# Appendix A. Regular classes and an inverse problem at the zone boundary of rutile

## A.1 Data

Rutile TiO₂ has the tetragonal space group $P4_2/mnm$ (No. 136), with compiled lattice constants $a$ = 4.59308 Å and $c$ = 2.95889 Å (Burdett 1987, 295 K). Wave vectors are written as $(u,v,w)=(k_xa,\,k_ya,\,k_zc)$. The zone faces lie at $\pi/a$ = 0.684 Å⁻¹ and $\pi/c$ = 1.06 Å⁻¹.

The table gives the levels of a group of four bands, spin included, at six points of the zone boundary. The values are made for this exercise and rounded as the output of a band calculation would be; they are not properties of the real oxide. Each of the eight energies carries an independent Gaussian error of zero mean and standard deviation $\sigma$ = 2 meV, rounding included. The energy zero is arbitrary.

| Point | $(u,v,w)$ | Energies (meV) | States per level |
|---|---|---|---|
| X | $(\pi,0,0)$ | 295 | 4 |
| M | $(\pi,\pi,0)$ | 493 | 4 |
| Z | $(0,0,\pi)$ | 857 | 4 |
| A | $(\pi,\pi,\pi)$ | 1036 | 4 |
| R | $(\pi,0,\pi)$ | 814, 853 | 2 |
| S | $(\pi/2,\pi/2,\pi)$ | 869, 914 | 2 |

The problem is to decide which degeneracies the space group forces, to infer the parameters of a two-site model, and to find their errors.

## A.2 The counting theorem

Let $G$ be a finite group with identity $e$. A projective representation consists of complex unitary matrices with $D(g)D(h)=\omega(g,h)D(gh)$. The factor system has $|\omega|=1$, is normalised by $\omega(e,g)=\omega(g,e)=1$, and obeys the cocycle condition

$$\omega(g,h)\,\omega(gh,l)=\omega(g,hl)\,\omega(h,l).$$

We hold $\omega$ fixed and call two representations equivalent if a similarity transformation connects them. For commuting elements define

$$\beta(h,g)=\frac{\omega(h,g)}{\omega(g,h)},$$

which is unchanged when the matrices are multiplied by phases. An element $g$ is *$\omega$-regular* if $\beta(h,g)=1$ for every $h$ in its centraliser $C(g)$.

**Theorem.** The number $N$ of inequivalent irreducible projective representations (irreps) with factor system $\omega$ equals the number of $\omega$-regular classes. Characters vanish on the other classes, and the dimensions $d_i$ of the irreps satisfy

$$\sum_{i=1}^{N}d_i^2=|G|. \tag{A1}$$

**Proof.** Form the algebra with basis $\hat g$ and product $\hat g\hat h=\omega(g,h)\widehat{gh}$, which is associative by the cocycle condition. Left multiplication by $\hat g$ is unitary when this basis is taken as orthonormal, so every invariant subspace has an invariant complement. By Wedderburn's theorem the algebra is then a direct sum of full matrix algebras, one of size $d_i$ for each irrep. Comparing dimensions gives (A1). Each block contributes one dimension to the centre, so the centre has dimension $N$.

Conjugation acts on the basis as

$$\hat h\,\hat g\,\hat h^{-1}=\frac{\omega(h,g)}{\omega(hgh^{-1},h)}\,\widehat{hgh^{-1}}, \tag{A2}$$

which equals $\beta(h,g)\hat g$ for $h\in C(g)$. Thus $g$ is regular when $\hat g$ commutes with all $\hat h$ of its centraliser. Conjugation preserves this property, so it belongs to whole classes.

In a central element $\sum_g c_g\hat g$, Eq. (A2) fixes all coefficients of a class from one of them and requires $c_g=\beta(h,g)c_g$. The coefficients therefore vanish on irregular classes. For regular $g$, the element $\hat h\hat g\hat h^{-1}$ depends on $h$ through $hgh^{-1}$ alone, and its sum over the class is central. Each regular class thus supplies one dimension of the centre. Finally, the trace of (A2) in a representation gives $\operatorname{tr}D(g)=\beta(h,g)\operatorname{tr}D(g)$ for $h\in C(g)$, so the character of an irregular element is zero. ∎

The map $h\mapsto\beta(h,g)$ is a one-dimensional representation of $C(g)$. Its sum is $|C(g)|$ for regular $g$ and zero otherwise. Since the class of $g$ has $|G|/|C(g)|$ members,

$$N=\frac{1}{|G|}\sum_{gh=hg}\beta(h,g). \tag{A3}$$

## A.3 Regular classes of rutile

An operation $\{g|\mathbf f\}$ sends $\mathbf r$ to $g\mathbf r+\mathbf f$. With the origin at an inversion centre of site symmetry $D_{2h}$, the operations of $P4_2/mnm$ have $g\in D_{4h}$ and, up to lattice translations,

$$\mathbf f=\epsilon(g)\,\boldsymbol\tau,\qquad \boldsymbol\tau=(a/2,\,a/2,\,c/2).$$

Here $\epsilon=0$ on the classes $e$, $I$, $C_{2z}$, $m_z$, $2C_{2d}$, $2m_d$, and $\epsilon=1$ on $2C_4$, $2S_4$, $2C_{2x}$, $2m_x$. The symbol $I$ denotes inversion, $d$ a diagonal of the square base, and mirrors are labelled by their normals.

At a given $\mathbf k$, the group $G$ consists of those $g$ that preserve $\mathbf k$ up to a reciprocal lattice vector. A lattice translation $\mathbf t$ multiplies a Bloch state by $e^{-i\mathbf k\cdot\mathbf t}$, and we write the action of $\{g|\mathbf f\}$ as $e^{-i\mathbf k\cdot\mathbf f}D(g)$. Multiplying two operations gives, for scalar (spinless) states,

$$\omega(g,h)=\exp\!\left[-i\,\epsilon(h)\,(g^{-1}\mathbf k-\mathbf k)\cdot\boldsymbol\tau\right]=(-1)^{n(g)\epsilon(h)}.$$

The last form holds at X, R, M, Z and A, where each reversed component $\pi$ of $(u,v,w)$ contributes a factor $-1$. Hence $(-1)^{n(g)}$ is the sign that $g$ gives to $x$, $xz$, $xy$, $z$ and $xyz$, respectively, and

$$\beta(h,g)=(-1)^{n(g)\epsilon(h)+n(h)\epsilon(g)}. \tag{A4}$$

For spinors, $D(g)$ also contains an SU(2) matrix $U(g)$ of the proper part of $g$, with $U(I)=1$. Two commuting rotations either share an axis or are half-turns about perpendicular axes. Their SU(2) matrices commute in the first case and anticommute in the second, where (A4) gains a factor $-1$.

**X and R.** Here $G=D_{2h}$, which is abelian. Let $b_i=1$ if $g$ reverses axis $i$ and $b_i=0$ otherwise, use primes for $h$, and put $b_{ij}=b_ib_j'+b_jb_i'$. Modulo 2, $\epsilon=b_1+b_2$, while $n=b_1$ at X and $n=b_1+b_3$ at R. The exponent in (A4) becomes $b_{12}$ at X and $b_{12}+b_{13}+b_{23}$ at R. Spin adds $b_{12}+b_{13}+b_{23}$, because the three mirrors anticommute in pairs. An element is regular if the total exponent is even for every $h$.

**M.** Here $G=D_{4h}$ and $n=\epsilon$, so all scalar classes are regular. The spin sign makes every half-turn and mirror irregular.

**Z and A.** Again $G=D_{4h}$. The two functions $n$ differ by $\epsilon$ and give the same $\beta$. Inversion has $n=1$ and makes all classes with $\epsilon=1$ irregular, while $C_4$ does the same to $I$ and $m_z$. The element $C_{2z}$ has $n=\epsilon=0$, and the centralisers of $C_{2d}$ and $m_d$ have $\epsilon=0$ throughout, so these classes are regular for scalars. With spin the earlier exclusions persist, and $C_{2z}$ anticommutes with $C_{2d}$ and $m_d$, which leaves $e$ alone.

The counts follow, in agreement with (A3). In each case (A1) has a single solution in $N$ positive integers.

| Point | States | Regular classes | $N$ | Dimensions |
|---|---|---|---|---|
| X | scalar | $e,\ m_z$ | 2 | 2, 2 |
| X | spinor | $e,\ C_{2z}$ | 2 | 2, 2 |
| R | scalar | $e,\ I$ | 2 | 2, 2 |
| R | spinor | all | 8 | eight of 1 |
| M | scalar | all | 10 | eight of 1, two of 2 |
| M | spinor | $e,\ I,\ 2C_4,\ 2S_4$ | 4 | four of 2 |
| Z, A | scalar | $e,\ C_{2z},\ 2C_{2d},\ 2m_d$ | 4 | four of 2 |
| Z, A | spinor | $e$ | 1 | 4 |

At Z and A, four spinor states form one irrep, so no Hamiltonian with this space group splits them. At R, a spin-independent Hamiltonian has orbital doublets, which spin makes fourfold, whereas the spinor irreps are one-dimensional. The splitting in the data at R therefore requires a spin-dependent term, whatever the range of the hopping.

## A.4 The model

We assume one orbital on each of the sites $\mathbf 0$ and $\boldsymbol\tau$, which stand for the Ti atoms. Each orbital is invariant under the operations that fix its site. The on-site energy is $E_0$, and the real hopping matrix elements are:

- $t_a$ and $t_c$ along the basal and vertical lattice vectors;
- $t_p+\delta$ along $\pm(a,a,0)$ and $t_p-\delta$ along $\pm(a,-a,0)$ on the first sublattice, with $\delta$ reversed on the second;
- $t$ and a spin–orbit amplitude $\lambda$ along the eight vectors $(\pm a/2,\pm a/2,\pm c/2)$.

Bloch sums carry the phases of the site positions. With Pauli matrices $\rho_i$ for the sublattice and $s_i$ for the spin, the model is

$$H=\bar E+q_1\rho_x+q_2\rho_z+q_3\rho_ys_x+q_4\rho_ys_y,$$

$$\bar E=E_0+2t_a(\cos u+\cos v)+2t_c\cos w+4t_p\cos u\cos v,$$

$$q_1=8t\cos\tfrac u2\cos\tfrac v2\cos\tfrac w2,\qquad q_2=-4\delta\sin u\sin v,$$

$$q_3=8\lambda\sin\tfrac u2\cos\tfrac v2\sin\tfrac w2,\qquad q_4=-8\lambda\cos\tfrac u2\sin\tfrac v2\sin\tfrac w2.$$

Operations with $\epsilon=1$ exchange the sublattices, so an operation acts, up to a phase, as $V_g=\rho_x^{\epsilon(g)}U(g)$. Substitution gives $V_gH(\mathbf k)V_g^\dagger=H(g\mathbf k)$ for the generators $C_4$, $C_{2x}$ and $I$.

The four matrices that multiply the $q_i$ anticommute in pairs and square to one. The levels are therefore the doublets

$$E_\pm=\bar E\pm\sqrt{q_1^2+q_2^2+q_3^2+q_4^2}. \tag{A5}$$

All $q_i$ vanish at Z and A, as the theorem requires. They also vanish at X and M, where the count of irreps by itself forces twofold levels. At R and S the splittings $\Delta=E_+-E_-$ are

$$\Delta_R=16|\lambda|,\qquad \Delta_S^2=64\,\delta^2+\tfrac12\Delta_R^2. \tag{A6}$$

Since $q_1$ vanishes on every zone face, the data leave $t$ undetermined. They also leave the signs of $\lambda$ and $\delta$ open, because (A5) contains their squares.

## A.5 Inversion

Replace each pair of levels by its mean and its splitting. These are independent Gaussian variables with variances $\sigma^2/2$ and $2\sigma^2$. The least-squares problem then separates into a linear part for the centres and the two equations (A6).

For $\mathbf y=(E_X,E_M,E_Z,E_A,\bar E_R,\bar E_S)^T$ and $\boldsymbol\theta=(E_0,t_a,t_c,t_p)^T$, the model reads $\mathbf y=J\boldsymbol\theta$ with

$$J=\begin{pmatrix}1&0&2&-4\\1&-4&2&4\\1&4&-2&4\\1&-4&-2&4\\1&0&-2&-4\\1&0&-2&0\end{pmatrix}.$$

The covariance of $\mathbf y$ is $\sigma^2W^{-1}$, where $W=\operatorname{diag}(1,1,1,1,2,2)$. Minimising $\chi^2=(\mathbf y-J\boldsymbol\theta)^TW(\mathbf y-J\boldsymbol\theta)/\sigma^2$ gives

$$\boldsymbol\theta=K^{-1}J^TW\mathbf y,\qquad K=J^TWJ=4\begin{pmatrix}2&-1&-2&0\\-1&12&-2&-4\\-2&-2&8&0\\0&-4&0&24\end{pmatrix}. \tag{A7}$$

The splittings are $\Delta_R$ = 39 meV and $\Delta_S$ = 45 meV. They satisfy $\Delta_S^2>\Delta_R^2/2$, so (A6) has the real solution

$$|\lambda|=\frac{\Delta_R}{16},\qquad |\delta|=\frac18\sqrt{\Delta_S^2-\tfrac12\Delta_R^2}. \tag{A8}$$

## A.6 Errors and results

**Linear parameters.** An error $d\mathbf y$ changes the estimate by $K^{-1}J^TW\,d\mathbf y$. Hence

$$\operatorname{Cov}\boldsymbol\theta=K^{-1}J^TW\,(\sigma^2W^{-1})\,WJK^{-1}=\sigma^2K^{-1}.$$

These errors are independent of those of $|\lambda|$ and $|\delta|$, which come from the splittings.

**Splitting parameters.** Differentiating (A8) gives

$$d|\lambda|=\frac{d\Delta_R}{16},\qquad d|\delta|=\frac{\Delta_S\,d\Delta_S-\tfrac12\Delta_R\,d\Delta_R}{64|\delta|}.$$

Put $L^2=\Delta_S^2+\Delta_R^2/4$. To first order in the errors, the standard deviations and the correlation coefficient are

$$\sigma_\lambda=\frac{\sqrt2\,\sigma}{16},\qquad \sigma_\delta=\frac{\sqrt2\,\sigma L}{64|\delta|},\qquad r_{\lambda\delta}=-\frac{\Delta_R}{2L}.$$

The inferred parameters of the model are:

| Parameter | Value (meV) | Standard deviation (meV) |
|---|---|---|
| $E_0$ | 620.04 | 0.88 |
| $t_a$ | -22.21 | 0.33 |
| $t_c$ | -135.23 | 0.44 |
| $t_p$ | 13.96 | 0.21 |
| $\lvert\lambda\rvert$ | 2.44 | 0.18 |
| $\lvert\delta\rvert$ | 4.44 | 0.49 |

The correlation is $r_{\lambda\delta}$ = -0.40: a larger splitting at R assigns more of the splitting at S to spin–orbit coupling. Setting $\lambda=0$ at S would give $|\delta|=\Delta_S/8$ = 5.62 meV, which is too large by 2.4 times $\sigma_\delta$.

**Evidence for nonzero $\delta$.** The quantity $Q=\Delta_S^2-\Delta_R^2/2$ can be treated without linearisation. The square of a Gaussian variable with mean $\mu$ and variance $2\sigma^2$ has mean $\mu^2+2\sigma^2$ and variance $8\mu^2\sigma^2+8\sigma^4$. Consequently

$$\langle Q\rangle=64\,\delta^2+\sigma^2,\qquad \operatorname{Var}Q=8\sigma^2L^2+10\sigma^4,$$

with the true splittings in $L$. Using the given splittings in their place, $Q-\sigma^2$ lies 4.5 standard deviations above zero.

**Consistency.** Six centres determine four parameters, so two combinations vanish for every $\boldsymbol\theta$:

$$r_1=E_M-E_A-E_X+\bar E_R,\qquad r_2=\bar E_S-\tfrac14(E_Z+E_A)-\tfrac12\bar E_R.$$

Their variances are $7\sigma^2/2$ and $3\sigma^2/4$, and their covariance is zero. The minimum of $\chi^2$ is therefore

$$\chi^2_{\min}=\frac{1}{\sigma^2}\left(\frac27r_1^2+\frac43r_2^2\right).$$

The data give $r_1$ = -4.5 meV, $r_2$ = 1.5 meV and $\chi^2_{\min}$ = 2.20. With two degrees of freedom, the probability of a larger value under the model is $\exp(-\chi^2_{\min}/2)$ = 0.33.

**Prediction near Z.** On the line $(u,0,\pi)$ from Z to R, Eq. (A5) gives the splitting $\Delta_R|\sin(u/2)|$, and $\bar E$ is stationary at Z. The four-dimensional irrep thus opens linearly into two doublets with slopes $dE_\pm/dk_x=\pm4|\lambda|a$. The magnitude of the slope is 44.8 meV Å, and its standard deviation at fixed $a$ is $4\sigma_\lambda a$ = 3.2 meV Å.

The energies $E_\pm$ of Eq. (A5) with the inferred parameters are plotted, together with the given levels, along the closed path Z–R–A–S–Z on the face $w=\pi$, where $t$ drops out. The two doublets meet at Z and A, as the space group requires, and are split by 39 meV at R and 45 meV at S. With $\lambda=0$ and the other parameters unchanged, they coincide along all of Z–R–A, and only the splitting due to $\delta$ remains on the diagonal through S.

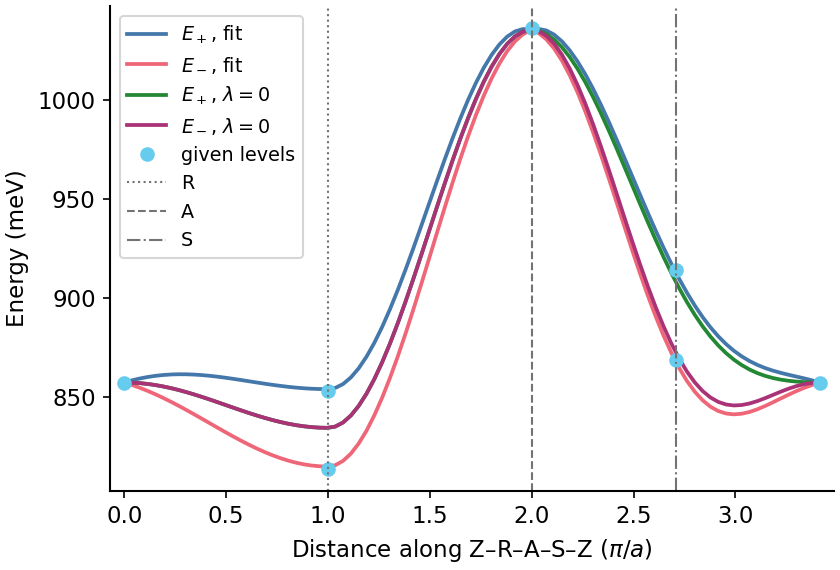

